# Optimal dose for kinetic selectivity

## The question and the result

A precursor pulse reaches two surfaces at once. On surface 1, the growth surface, it reacts quickly. On surface 2, the non-growth surface, it reacts slowly. A short pulse leaves both surfaces nearly empty, and a very long one fills both. Between these limits lies a dose at which the two coverages differ most.

The conventions are as follows.

- The dose $D$ is the time integral of the precursor partial pressure at the surface, in Pa s. Both surfaces receive the same dose.
- The coverage $\theta_i$ is the fraction of reactive sites on surface $i$ that have reacted. The vacancy is $v_i = 1-\theta_i$. Both surfaces start empty.
- The uptake constants satisfy $k_1 > k_2 > 0$, in 1/(Pa s), and their ratio is $r = k_1/k_2 > 1$.
- Both surfaces have the same site density $N$, so the difference in adsorbed amount per area is $N\Delta$ with $\Delta = \theta_1-\theta_2$.

For irreversible first-order uptake, the difference $\Delta$ has a single maximum, at

$$D^* = \frac{\ln(k_1/k_2)}{k_1-k_2}, \qquad \Delta_{\max} = \left(1-\frac1r\right) r^{-1/(r-1)} .$$

The coverage ratio $\theta_1/\theta_2$ has no interior maximum. It falls steadily with dose, from $r$ in the limit of zero dose to 1 in the limit of infinite dose.

Two derivations follow. The first solves a rate equation and finds where the slope of $\Delta$ changes sign. The second counts surviving empty sites and bounds $\Delta$ with an inequality, without differentiating it.

## Derivation 1: rate equation and slope

**Step 1: coverages.** First-order uptake means that the coverage gained per unit dose is proportional to the vacancy:

$$\frac{d\theta_i}{dD} = k_i(1-\theta_i), \qquad \theta_i(0)=0 .$$

In terms of the vacancy this reads $dv_i/dD = -k_i v_i$. The product $v_i e^{k_i D}$ therefore has zero derivative and keeps its initial value 1. Hence

$$\theta_i = 1-e^{-k_i D}, \qquad \Delta(D) = e^{-k_2 D}-e^{-k_1 D} .$$

**Step 2: slope of the difference.** Differentiation and factoring give

$$\frac{d\Delta}{dD} = k_1e^{-k_1D}-k_2e^{-k_2D} = k_2 e^{-k_1 D}\left[\,r-e^{(k_1-k_2)D}\right].$$

The prefactor is positive. The bracket starts at $r-1>0$ and decreases strictly without bound, so it changes sign once, from plus to minus. The difference rises up to that dose and falls after it, which makes the point the global maximum. Setting the bracket to zero gives

$$e^{(k_1-k_2)D^*}=r \quad\Rightarrow\quad D^*=\frac{\ln r}{k_1-k_2}.$$

At $D^*$ the two uptake rates are equal, $k_1v_1=k_2v_2$. Up to this dose surface 1 gains coverage faster. Beyond it surface 2 does, because surface 1 has too few empty sites left.

**Step 3: height of the maximum.** Since $k_2/(k_1-k_2)=1/(r-1)$, the vacancy on surface 2 at the optimum is

$$v_2^* = e^{-k_2D^*} = r^{-1/(r-1)} .$$

Equal rates give $v_1^*=v_2^*/r$. Therefore

$$\Delta_{\max}=v_2^*-v_1^*=\left(1-\frac1r\right)r^{-1/(r-1)} .$$

**Step 4: the ratio.** Let $R=\theta_1/\theta_2$. Its logarithmic derivative, multiplied by $D$, is

$$D\,\frac{d\ln R}{dD}=g(k_1D)-g(k_2D),\qquad g(x)=\frac{x}{e^x-1}.$$

The derivative of $g$ is

$$g'(x)=\frac{e^x-1-xe^x}{(e^x-1)^2}.$$

The numerator vanishes at $x=0$ and has the derivative $-xe^x$, so it is negative for $x>0$. Thus $g$ decreases strictly. Because $k_1D>k_2D$, the right-hand side is negative at every positive dose, and $R$ falls. For small $D$, $\theta_i\approx k_iD$ to first order, so $R\to r$. For large $D$ both coverages tend to 1, so $R\to1$.

## Derivation 2: surviving sites and an inequality

**Step 1: survival of an empty site.** Consider one site on surface $i$. Let $S_i(D)$ be the probability that it is still empty after dose $D$. The premises are that an empty site has no memory of earlier dose, and that a small dose $\delta$ fills it with probability $k_i\delta+o(\delta)$.

Divide the dose into $n$ equal slices. To remain empty, the site must survive each slice, so

$$S_i(D)=\left[1-\frac{k_iD}{n}+o\!\left(\frac1n\right)\right]^n \xrightarrow[n\to\infty]{} e^{-k_iD}.$$

The expected empty fraction of a surface with identical sites equals this probability, so $v_i=S_i(D)$.

**Step 2: eliminate the dose.** Write $u=v_2=e^{-k_2D}$. Since $k_1=rk_2$, the other vacancy is $v_1=u^r$, and

$$\Delta=u-u^r .$$

As the dose runs from zero to infinity, $u$ runs once from 1 down to 0. The task is now to find the largest value of $u-u^r$ for $0<u\le1$.

**Step 3: bound the difference.** The weighted inequality of arithmetic and geometric means states that, for positive $a$ and $b$ and a weight $0<w<1$,

$$wa+(1-w)b\ \ge\ a^w b^{1-w},$$

with equality if and only if $a=b$. Choose

$$w=\frac1r,\qquad a=r\,u^r,\qquad b=r^{-1/(r-1)} .$$

The left-hand side becomes $u^r+(1-1/r)\,r^{-1/(r-1)}$. On the right-hand side the powers of $r$ cancel:

$$a^{1/r}\,b^{(r-1)/r}=r^{1/r}\,u\;r^{-1/r}=u .$$

The inequality therefore reads

$$u-u^r\ \le\ \left(1-\frac1r\right)r^{-1/(r-1)} .$$

This is the stated maximum, provided that equality can be reached.

**Step 4: locate the maximum.** Equality requires $a=b$, or $r\,u^r=r^{-1/(r-1)}$. Dividing by $r$ gives $u^r=r^{-r/(r-1)}$, hence $u=r^{-1/(r-1)}$. This value lies between 0 and 1, so one dose attains it. Taking the logarithm of $u=e^{-k_2D}$ gives

$$D^*=\frac{\ln r}{k_2(r-1)}=\frac{\ln r}{k_1-k_2}.$$

**Step 5: the ratio.** The coverage ratio can be written as an average:

$$R=\frac{1-u^r}{1-u}=r\int_0^1\left[u+(1-u)t\right]^{r-1}dt .$$

For each $t<1$ the bracket increases with $u$, and the exponent $r-1$ is positive. So $R$ increases with $u$. Since $u$ falls with dose, $R$ falls with dose. The integral gives $R\to r$ as $u\to1$ and $R\to1$ as $u\to0$, in agreement with the first derivation.

## Worked example: a Ru precursor on Ru and TiN

Take a model in which surface 1 is Ru and surface 2 is TiN. The assumed ratio of uptake constants is $r$ = 20, and the assumed constant on Ru is $k_1$ = 2 1/(Pa s). Then $k_2$ = 0.100 1/(Pa s). The numbers below are those of this model.

The optimal dose is 1.58 Pa s. At a constant partial pressure of 2 Pa, it takes a pulse of 0.788 s. The coverages are then 0.957 on Ru and 0.146 on TiN, and their difference is 0.811. With an assumed site density of 5 per nm² on both surfaces, Ru holds 4.06 more adsorbed species per nm² than TiN.

A normalised selectivity is defined by

$$S=\frac{\theta_1-\theta_2}{\theta_1+\theta_2}=\frac{R-1}{R+1}.$$

It increases with $R$, because $dS/dR=2/(R+1)^2>0$. It therefore falls with dose, just as $R$ does. The table compares the measures.

| Dose | $\theta_1$ (Ru) | $\theta_2$ (TiN) | $\Delta$ | $R$ | $S$ |
|---|---|---|---|---|---|
| $D^*/4$ | 0.545 | 0.0387 | 0.507 | 14.1 | 0.868 |
| $D^*/2$ | 0.793 | 0.0758 | 0.718 | 10.5 | 0.826 |
| $D^*$ | 0.957 | 0.146 | 0.811 | 6.56 | 0.736 |
| $2D^*$ | 0.998 | 0.270 | 0.728 | 3.69 | 0.574 |
| $4D^*$ | 1.00 | 0.468 | 0.532 | 2.14 | 0.363 |

At the dose that maximises $\Delta$, the ratio has already dropped below half of its zero-dose limit. The choice of measure thus decides the choice of dose. Maximising $\Delta$ leads to $D^*$. Maximising $R$ or $S$ drives the dose towards zero, where the coverage on Ru vanishes too. A specification based on $R$ or $S$ therefore needs a second condition, such as a minimum coverage on Ru. Since $R$ falls with dose and $\theta_1$ rises, the best dose under that condition is the smallest one that meets it.

The difference $\Delta$ peaks at $D^*$, where Ru is nearly full and TiN still mostly empty, whereas $S$ falls with dose throughout. Both measures are plotted with the two coverages against dose on a logarithmic axis, for fixed $r$ = 20 and $k_1$ = 2 1/(Pa s).

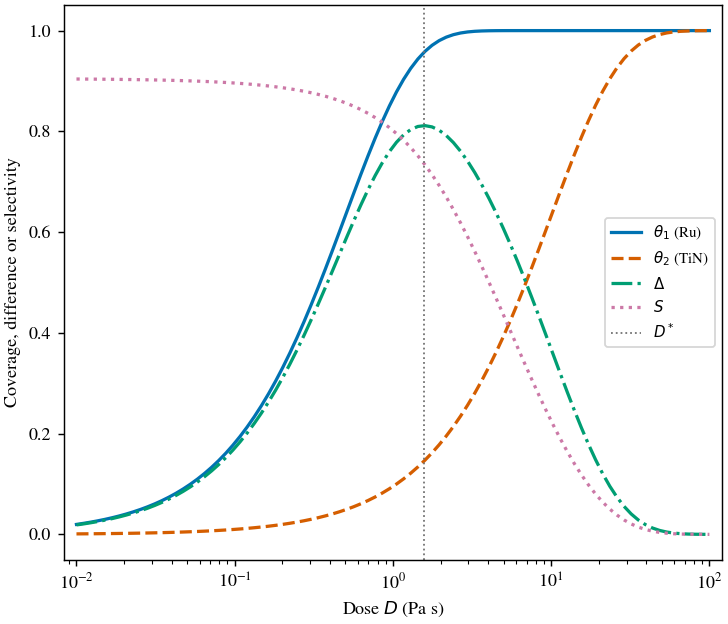

**Dose window.** Suppose that $\Delta$ must stay at or above a fraction 0.95 of its maximum. Solving $e^{-k_2D}-e^{-k_1D}$ = 0.95 $\Delta_{\max}$ on each side of the peak gives 1.01 Pa s and 2.52 Pa s. Because $\Delta$ rises before $D^*$ and falls after it, every dose between these limits meets the requirement. In this model the window extends further above $D^*$ than below it.

**Required rate ratio.** For a fixed $u$ between 0 and 1, $u-u^r$ increases with $r$, and so does its maximum over $u$. A target for the peak difference therefore sets a minimum $r$. A target of 0.9 requires $r$ = 46.9, which is more than the assumed ratio provides. Adjusting the dose cannot make up the shortfall, because $\Delta_{\max}$ depends on $r$ alone.

## What each route assumes

Both routes use the same dose on both surfaces, empty starting surfaces, irreversible uptake, one kind of site on each surface, and constants $k_i$ that do not change with coverage. They differ in where these premises enter.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Starting premise | Mean coverage obeys a first-order rate equation | Each empty site is memoryless and fills with probability $k_i\delta+o(\delta)$ |
| Meaning of $\theta_i$ | A deterministic fraction | The expected fraction of filled sites |
| Argument for the maximum | One sign change of the slope | Weighted mean inequality with its equality condition |
| Relation needed at the end | Both vacancies as functions of $D$ | $v_1=v_2^r$ for the height, $v_2(D)$ for the position |

**First order in vacancies.** Derivation 1 shows directly what a different rate law does. Suppose instead that uptake needs two empty sites, with $d\theta_i/dD=k_i(1-\theta_i)^2$. Then $v_i=1/(1+k_iD)$ and

$$\Delta=\frac{k_1-k_2}{1/D+k_1+k_2+k_1k_2D}.$$

The sum $1/D+k_1k_2D$ is smallest at $D=1/\sqrt{k_1k_2}$, where the difference is $(\sqrt r-1)/(\sqrt r+1)$. With the same assumed constants, the optimum moves to 2.24 Pa s and its height becomes 0.635. The optimum is later and lower than for first-order uptake.

**Equal site densities.** Let the densities be $N_1$ and $N_2$, with $\nu=N_1/N_2$. The difference in adsorbed amount, $N_1\theta_1-N_2\theta_2$, has the slope $N_1k_1e^{-k_1D}-N_2k_2e^{-k_2D}$. The sign argument of Derivation 1 then gives

$$D^*_\nu=\frac{\ln(\nu r)}{k_1-k_2}\qquad\text{for }\nu r>1 .$$

For an assumed $\nu$ = 0.5, the best dose is 1.21 Pa s. If $\nu r\le1$, the slope is negative at every positive dose, and no positive dose gives a maximum.

**The same dose.** The bound in Derivation 2 uses $v_1=v_2^r$ and no other property of the dose. If both surfaces receive the same fraction $c$ of the nominal dose, both vacancies become $e^{-k_icD}$ and this relation survives. The height $\Delta_{\max}$ is unchanged, while the nominal optimum becomes $D^*/c$. If the fractions differ, $c_1$ on surface 1 and $c_2$ on surface 2, the effective constants are $c_1k_1$ and $c_2k_2$, and their ratio replaces $r$.

**Independent sites.** If the sites also fill independently of one another, the number of filled sites among $M$ follows a binomial distribution, with mean $M\theta_i$ and standard deviation $\sqrt{M\theta_i(1-\theta_i)}$. For an assumed TiN patch of 100 nm² at the optimal dose, the mean is 72.9 filled sites and the standard deviation is 7.89. The rate equation of Derivation 1 gives the mean but contains no information about this spread.